Optimum finger width of a radio-frequency field-effect transistor with end capacitance and gate contact resistance

STATEMENT

A field-effect transistor of fixed total gate width W is divided into N = W/w identical fingers of width w, connected in parallel. Each finger has the gate resistance and the gate capacitance

r = a w + b,   C = c w + C₀.   (1)

Here a w is the resistance of the gate strip, b the contact resistance of one finger, c w the capacitance that grows with the width, and C₀ the end capacitance, which does not. The four constants are positive. The transconductance of a finger is g_m = γ_m w and its output conductance is g_ds = γ_d w. Under premises P1 to P5 below, the maximum oscillation frequency f_max has the following three properties.

Part 1. Let f_max be limited by the output conductance and not by feedback through the gate–drain capacitance C_gd; in the model this is the case C_gd = 0. Then f_max has a single maximum as a function of w, at

w_opt = [√(b² + 8abC₀/c) − b]/(4a).   (2)

This width is independent of W, γ_m and γ_d.

Part 2. Again let C_gd = 0. The width w_opt increases with the contact resistance, stays below C₀/c, and tends to C₀/c as b → ∞. At every finger width

f_max < f_b = γ_m/[8π√(γ_d b c C₀)],   (3)

and the ratio of the peak value of f_max to f_b tends to 1 in the same limit.

Part 3. Let the fraction κ₁ of the capacitance c w and the fraction κ₀ of the end capacitance connect the gate to the drain. With the intrinsic voltage gain A = γ_m/γ_d, define

ρ = (1 + Aκ₀)/(1 + Aκ₁).   (4)

Then f_max still has a single maximum, at a width w⋆ that lies between w_opt and w_opt√ρ, and the width (2) gives

f_max(w_opt) ≥ f_max(w⋆) exp[−(ln ρ)²/16].   (5)

In particular, (2) is the best width for feedback of any strength if κ₀ = κ₁.

PREMISES AND CONVENTIONS

P1 (layout). The fingers share their gate, drain and source terminals through wiring that has no impedance. The source is common and the body is tied to it. Port 1 is the gate and port 2 the drain. The gate length L and the bias voltages are the same for every choice of w. The width w is a continuous variable until Step 7, where N is made a whole number.

P2 (channel). The transistor is treated in small-signal, quasi-static operation. If v is the voltage between the internal gate node and the source, and V₂ the drain voltage, the channel of one finger carries the current g_m v + g_ds V₂ from drain to source. The coefficients γ_m and γ_d are positive and independent of width and frequency. The model has no source, drain, channel-charging or substrate resistance and no inductance.

P3 (capacitances). The internal gate node has the capacitance C_gs to the source and C_gd to the drain, with

C_gs + C_gd = C = c w + C₀,   C_gd = κ₁ c w + κ₀ C₀.

The fractions κ₁ and κ₀ are constants, at least 0 and less than 1. A capacitance C_ds of any value joins drain and source. All capacitances are lossless.

P4 (gate resistance). One lumped resistance r = a w + b lies between the gate terminal and the internal gate node. The whole gate current of the finger, including that of C₀, passes through the whole of r. The contact resistance b is independent of w. The strip is fed from one end, and a w is defined as the lumped resistance that dissipates the same power as the strip when the current leaves the strip uniformly along its width.

P5 (gain). Signals are root-mean-square phasors with time dependence exp(jωt), where j² = −1 and ω = 2πf. Port currents are counted into the device, and the admittance matrix is defined by I₁ = Y₁₁V₁ + Y₁₂V₂ and I₂ = Y₂₁V₁ + Y₂₂V₂. Mason's unilateral power gain of a linear two-port is

U = |Y₂₁ − Y₁₂|²/[4(Re Y₁₁ Re Y₂₂ − Re Y₁₂ Re Y₂₁)],   (6)

taken where the denominator is positive. The frequency f_max is defined by U = 1. The transit frequency is defined as f_T = g_m/(2πC).

These premises are the range of validity of the results.

PROOF

Step 1. The resistance of the strip

Let R_s be the sheet resistance of the gate, so that the strip has the resistance R_s/L per unit distance along the finger. Let z be the distance from the contacted end, where the current I enters. By P4 the current at z is I(1 − z/w). The power dissipated in the strip is

∫₀ʷ (R_s/L)|I|²(1 − z/w)² dz = |I|² R_s w/(3L).

The lumped resistance that dissipates this power is proportional to w, as (1) requires, and its coefficient is

a = R_s/(3L).   (7)

Step 2. The admittance matrix of one finger

The current that enters the internal gate node charges C_gs, which has the voltage v across it, and C_gd, which has the voltage v − V₂. The drain current is the sum of the channel current and the currents in C_gd and C_ds. By Kirchhoff's current law,

I₁ = jωC v − jωC_gd V₂,

I₂ = (g_m − jωC_gd) v + [g_ds + jω(C_gd + C_ds)] V₂.

The terminal voltage exceeds the internal one by the drop across the gate resistance, V₁ = v + r I₁. Inserting the expression for I₁ and solving for v gives

v = (V₁ + jω r C_gd V₂)/D,   D = 1 + jω r C.

The gate current is then I₁ = (V₁ − v)/r = (jωC V₁ − jωC_gd V₂)/D. The drain current follows on putting v into the expression for I₂. The coefficients of V₁ and V₂ in the two currents are

Y₁₁ = jωC/D,

Y₁₂ = −jωC_gd/D,

Y₂₁ = (g_m − jωC_gd)/D,

Y₂₂ = g_ds + jω(C_gd + C_ds) + jω r C_gd Y₂₁.   (8)

Step 3. The unilateral gain

Write M = |D|² = 1 + ω²r²C², so that 1/D = (1 − jωrC)/M. Multiplying out the first three entries of (8) gives

Re Y₁₁ = ω² r C²/M,

Re Y₁₂ = −ω² r C C_gd/M,

Re Y₂₁ = (g_m − ω² r C C_gd)/M,

Im Y₂₁ = −ω(C_gd + g_m r C)/M.

The real part of the last entry is g_ds − ω r C_gd Im Y₂₁, that is,

Re Y₂₂ = g_ds + ω² r C_gd (C_gd + g_m r C)/M.

The capacitance C_ds is absent from all four real parts. The two products in the denominator of (6) are

Re Y₁₁ Re Y₂₂ = ω² r C² g_ds/M + (ω⁴r²C²C_gd² + ω⁴r³C³ g_m C_gd)/M²,

Re Y₁₂ Re Y₂₁ = (ω⁴r²C²C_gd² − ω² r C g_m C_gd)/M².

In their difference the terms in C_gd² cancel. The two terms in g_m C_gd add up to ω² r C g_m C_gd (1 + ω²r²C²)/M², in which the bracket is M. Hence

Re Y₁₁ Re Y₂₂ − Re Y₁₂ Re Y₂₁ = ω² r C (g_ds C + g_m C_gd)/M.

This is positive for every ω > 0, so (6) applies. In its numerator, Y₂₁ − Y₁₂ = g_m/D has the squared modulus g_m²/M. The factor M cancels, and

U = g_m²/[4ω² r C (g_ds C + g_m C_gd)].   (9)

No expansion in frequency has been made, so within the model U is proportional to 1/f² at all frequencies and passes through 1 once. Setting U = 1 gives

f_max = g_m/[4π√(r C (g_ds C + g_m C_gd))] = f_T/[2√(r g_ds (1 + θ))],   (10)

where

θ = g_m C_gd/(g_ds C) = A C_gd/C.

The number θ is the ratio of the feedback term to the output-conductance term. The output conductance is the larger of the two limits on f_max when θ < 1, and Part 1 is the case θ = 0.

Step 4. From one finger to the whole transistor

By P1 all fingers have the same port voltages and their currents add. The admittance matrix of the transistor is therefore N times the matrix (8). This multiplies both the numerator and the denominator of (6) by N², so that (9) and (10) hold for the whole transistor with the quantities of a single finger in them. The total width has dropped out.

The matrix N times (8) is also that of a single circuit of the same form, with all conductances and capacitances multiplied by N and the resistance divided by N, since these changes leave D unaltered. The gate resistance and gate capacitance of the whole transistor are thus

R_g = r/N = w(a w + b)/W,   C_gg = N C = W(c + C₀/w).   (11)

Its transconductance γ_m W and output conductance γ_d W do not depend on w. Narrower fingers lower R_g, because the strips are shorter and more contacts are in parallel. They raise C_gg, because there are more finger ends. These two effects compete in (10).

To display the dependence on w, introduce three lengths:

w_b = b/a,   w₀ = C₀/c,   w₁ = ρ w₀.

At w = w_b the strip and the contact have equal resistances, and at w = w₀ the two parts of the gate capacitance are equal. In these terms r = a(w + w_b) and C = c(w + w₀). By P2, P3 and definition (4),

g_ds C + g_m C_gd = γ_d w [(1 + Aκ₁) c w + (1 + Aκ₀) C₀] = γ_d c (1 + Aκ₁) w (w + w₁).

Inserting these three expressions and g_m = γ_m w into the square of (10) gives

f_max² = γ_m²/[16π² a c² γ_d (1 + Aκ₁) Φ(w)],   (12)

Φ(w) = (w + w_b)(w + w₀)(w + w₁)/w.   (13)

The other factors in (12) are independent of w. Maximising f_max is therefore the same as minimising Φ over w > 0.

Step 5. The minimum of Φ, and proof of Part 1

Define the positive constants

S₁ = w_b + w₀ + w₁,   S₂ = w_b w₀ + w_b w₁ + w₀w₁,   S₃ = w_b w₀ w₁.

Expanding the product in (13) and differentiating twice gives

Φ = w² + S₁w + S₂ + S₃/w,

Φ′ = 2w + S₁ − S₃/w²,

Φ″ = 2 + 2S₃/w³.

Since Φ″ > 0, the slope Φ′ increases strictly. It tends to −∞ as w → 0 and to +∞ as w → ∞, so it has one zero, w⋆. Consequently f_max rises for w < w⋆ and falls for w > w⋆. Multiplying Φ′ = 0 by w² shows that w⋆ is the positive root of

2w³ + S₁w² − S₃ = 0.   (14)

Both the contact resistance and the end capacitance are needed for this maximum. If b or C₀ were zero, S₃ would vanish, Φ′ would be positive for all w > 0, and f_max would increase whenever the fingers were made narrower.

Now let C_gd = 0. Then κ₀ = κ₁ = 0, so ρ = 1 and w₁ = w₀. The cubic factorises:

2w³ + (w_b + 2w₀)w² − w_b w₀² = (w + w₀)(2w² + w_b w − w_b w₀).

The first factor is positive, so the best width satisfies

2w² + w_b w − w_b w₀ = 0.   (15)

Multiplied by a, this reads 2a w² + b w − bC₀/c = 0. The product of its roots is −bC₀/(2ac), so one root is positive and the other negative. The positive root is

w_opt = [−b + √(b² + 8abC₀/c)]/(4a),

which is (2). It contains neither W nor γ_m nor γ_d. This proves Part 1.

Step 6. Limits and peak value, and proof of Part 2

In this step C_gd = 0. Introduce the pure numbers

x = w₀/w_b = aC₀/(bc),   u = w_opt/w₀.

High contact resistance means small x: the contact resistance is then large compared with the resistance of a strip of width w₀. Dividing (15) by w_b w₀ gives

2x u² + u − 1 = 0,   u = 2/[1 + √(1 + 8x)].   (16)

As b increases, x decreases and u increases, so w_opt increases with b. The quadratic gives u = 1 − 2xu², which is less than 1. Using u² < 1 on its right side gives the two-sided bound

1 − 2x < u < 1.   (17)

Thus w_opt stays below C₀/c and tends to it as b → ∞. In this limit the best width is set by the two capacitance constants and no longer depends on the sheet resistance.

For low contact resistance x → ∞, and (16) gives u → 0. The quadratic, written as u√(2x) = √(1 − u), then shows that u√(2x) → 1. The width w_opt is therefore asymptotic to w₀/√(2x) = √(bC₀/(2ac)).

To find the frequencies at the optimum, add w_b(w + w₀) to both sides of (15). This gives 2w(w + w_b) = w_b(w + w₀), or

w_opt/(w_opt + w₀) = b/(2r_opt),   r_opt = a w_opt + b.   (18)

The transit frequency at any width is

f_T = f_∞ w/(w + w₀),   f_∞ = γ_m/(2πc),

where f_∞ is its limit for wide fingers. By (18) its value at the optimum is f_∞ b/(2r_opt). Since r_opt > b, the width that maximises f_max gives a transit frequency below half of f_∞. Putting this value into (10) with θ = 0 yields the peak

f_max(w_opt) = γ_m b/[8πc√(γ_d w_opt r_opt³)].   (19)

For the ceiling (3), write (10) at an arbitrary width as

f_max² = γ_m² w/(16π² γ_d r C²).

Here r > b, and C² = (c w − C₀)² + 4c w C₀ ≥ 4c w C₀. Replacing r and C² by these lower bounds cancels w and leaves f_max² < γ_m²/(64π² γ_d b c C₀), which is (3). Finally, divide (19) by f_b and use w_opt = u w₀ and r_opt = b(1 + xu):

f_max(w_opt)/f_b = 1/√[u(1 + xu)³].   (20)

As b → ∞, x → 0 and u → 1, so this ratio tends to 1. The peak value of f_max is then asymptotically proportional to 1/√b. This proves Part 2.

Step 7. Departures from the best width, and whole numbers of fingers

This step holds for any ρ. For each of the three lengths w_i, with i = b, 0, 1, define

p_i = w/(w + w_i),   q_i = p_i(1 − p_i).

Each p_i lies between 0 and 1, so 0 < q_i ≤ 1/4. Direct differentiation gives

∂p_i/∂(ln w) = q_i,   ∂p_i/∂(ln w_i) = −q_i.   (21)

The logarithm of (13) then has the derivatives

d(ln Φ)/d(ln w) = p_b + p₀ + p₁ − 1,

d²(ln Φ)/d(ln w)² = q_b + q₀ + q₁ ≤ 3/4.   (22)

Let s = ln(w/w⋆). The first derivative vanishes at s = 0, so Taylor's theorem with the Lagrange remainder gives ln[Φ(w)/Φ(w⋆)] ≤ 3s²/8. By (12), f_max is proportional to 1/√Φ, and therefore

f_max(w) ≥ f_max(w⋆) exp(−3s²/16).   (23)

A finger that is too wide or too narrow by a factor of 2 thus retains at least the fraction exp[−3(ln 2)²/16] = 0.914 of the peak value, whatever the constants of the model.

In a layout N is a whole number, and the available widths are W/N. Step 5 showed that f_max falls monotonically on each side of w⋆. For W ≥ w⋆ the best number of fingers is therefore W/w⋆ if that is a whole number, and otherwise one of the two whole numbers adjacent to it. Evaluating (10) for both decides between them.

Step 8. Gate–drain feedback, and proof of Part 3

Step 5 has already shown that the maximum is single for every ρ. By (22) its position satisfies

p_b + p₀ + p₁ = 1.   (24)

Regard w⋆ as a function of w₁ at fixed w_b and w₀. It is differentiable by the implicit function theorem, because the derivative of the left side of (24) with respect to ln w is positive. Differentiating (24) with the help of (21) gives

(q_b + q₀ + q₁) d(ln w⋆) − q₁ d(ln w₁) = 0.

By (24), each 1 − p_i is the sum of the other two p. Hence q₁ = p₁p_b + p₁p₀, with corresponding expressions for q_b and q₀. In the sum of the three, every product of two different p occurs twice, so that

d(ln w⋆)/d(ln w₁) = (p₁p_b + p₁p₀)/[2(p₁p_b + p₁p₀ + p_b p₀)].   (25)

All the products are positive, so this derivative lies between 0 and 1/2. Integrate it over ln w₁ from w₁ = w₀, where w⋆ = w_opt, to w₁ = ρw₀. The result is that ln(w⋆/w_opt) lies between 0 and (ln ρ)/2. Thus w⋆ lies between w_opt and w_opt√ρ, and

|ln(w⋆/w_opt)| ≤ |ln ρ|/2.   (26)

Feedback moves the best width downward if κ₁ > κ₀ and upward if κ₁ < κ₀.

To bound the loss that results from using w_opt in place of w⋆, factorise (13) as

Φ = Φ₀H,   Φ₀ = (w + w_b)(w + w₀)²/w,   H = (w + w₁)/(w + w₀).

By Step 5, w_opt minimises Φ₀, so Φ₀(w_opt) ≤ Φ₀(w⋆). It follows that

Φ(w_opt)/Φ(w⋆) ≤ H(w_opt)/H(w⋆).

The logarithmic slope of H is d(ln H)/d(ln w) = p₁ − p₀. At a given w, the numbers p₁ and p₀ are values of the same function of ln w_i at two points a distance |ln ρ| apart. By (21) the slope of that function has a magnitude of at most 1/4, and the mean value theorem gives |p₁ − p₀| ≤ |ln ρ|/4. Multiplying this bound on the slope of ln H by the bound (26) on the length of the interval gives

ln[Φ(w_opt)/Φ(w⋆)] ≤ (ln ρ)²/8.

Since f_max is proportional to 1/√Φ, this is (5). If κ₀ = κ₁, then ρ = 1 and w⋆ = w_opt. By (12), feedback then divides f_max by the same factor √(1 + Aκ₁) at every width. This proves Part 3.

Part 3 gives a quantitative form to the condition that the output conductance limits f_max. Suppose that Aκ₁ and Aκ₀ are both at most ε. The ratio θ is their mean with the weights c w/C and C₀/C, so θ ≤ ε at every width. By (4), ρ lies between 1/(1 + ε) and 1 + ε, so |ln ρ| ≤ ln(1 + ε) ≤ ε. By (26), the logarithm of the best width then differs from that of (2) by at most ε/2. By (5) and the inequality exp(−t) ≥ 1 − t, the fraction of the peak f_max that is lost by using (2) is at most ε²/16.

NUMERICAL ILLUSTRATION

Consider a model silicon transistor with a metal gate of length L = 28 nm, a total width W = 20 µm and a high gate contact resistance. The following parameters are assumed, and all results below belong to this model:

gate sheet resistance R_s = 20 Ω per square;
contact resistance per finger b = 300 Ω;
gate capacitance per unit width c = 0.8 fF/µm;
end capacitance per finger C₀ = 0.2 fF;
transconductance per unit width γ_m = 1 mS/µm;
output conductance per unit width γ_d = 0.2 mS/µm.

First take C_gd = 0. Equation (7) gives a = 238 Ω/µm. The two lengths are w_b = 1.26 µm and w₀ = 0.250 µm, and their ratio is x = 0.198. Equation (2) gives

w_opt = 0.192 µm.

This is the fraction u = 0.767 of the limiting width C₀/c, inside the interval from 0.603 to 1 required by (17). A finger of this width has the resistance r_opt = 346 Ω, of which the contact supplies 86.8 %, and the capacitance 0.353 fF, of which the end supplies 56.6 %.

The transit frequency at this width is 86.3 GHz, against f_∞ = 199 GHz for wide fingers. Equation (19) gives the peak value f_max = 375 GHz, which is the fraction 0.923 of the ceiling f_b = 406 GHz. Equations (10) and (11) give the following values on both sides of the optimum, which is the third row.

w (µm)     R_g (Ω)     C_gg (fF)     f_T (GHz)     f_max (GHz)
0.05     0.780     96     33.2     297
0.1     1.62     56     56.8     353
0.192     3.31     36.9     86.3     375
0.5     10.5     24     133     324
1     26.9     20     159     243
2     77.6     18     177     159

The ratio W/w_opt is 104.3, so the candidates for the number of fingers are 104 and 105. The first gives the higher f_max, with fingers of width 0.1923 µm.

Now give the same transistor a gate–drain capacitance, with the assumed fractions κ₁ = 0.25 and κ₀ = 0.05. The intrinsic gain is A = 5.0. At w_opt the ratio of the two terms in (10) is θ = 0.684, so the output conductance is the larger limit, and f_max at that width falls to 289 GHz.

Equation (4) gives ρ = 0.556. Part 3 places the best width between 0.143 µm and 0.192 µm, and limits the loss from using (2) to 2.1 % of the peak value. The positive root of the cubic (14) is w⋆ = 0.150 µm, where f_max = 292 GHz. With this feedback included, the width given by (2) yields an f_max that is 0.89 % below the highest value the model can reach.

The single maximum derived in Step 5 appears in the figure, which plots f_max from (10) against the finger width for this transistor, once with C_gd = 0 and once with κ₁ = 0.25 and κ₀ = 0.05. Without feedback the curve peaks at w_opt = 0.192 µm and stays below the ceiling f_b = 406 GHz. Feedback lowers the whole curve and moves its peak to w⋆ = 0.150 µm, but the peak is so flat that little is lost by keeping the width w_opt.

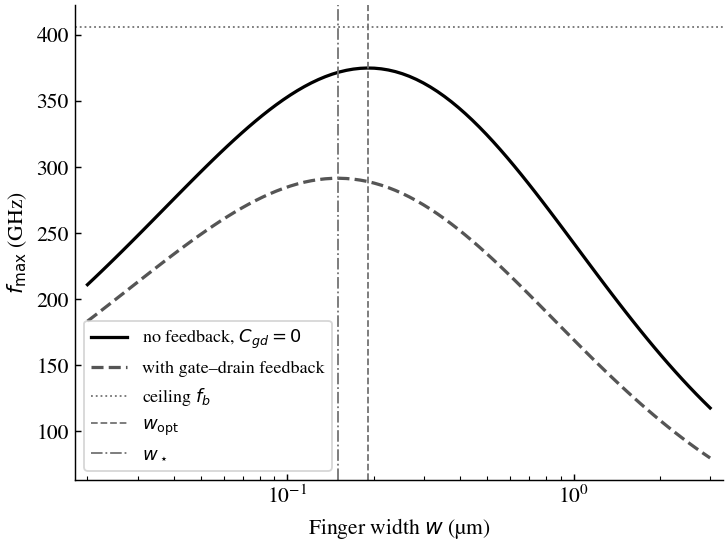

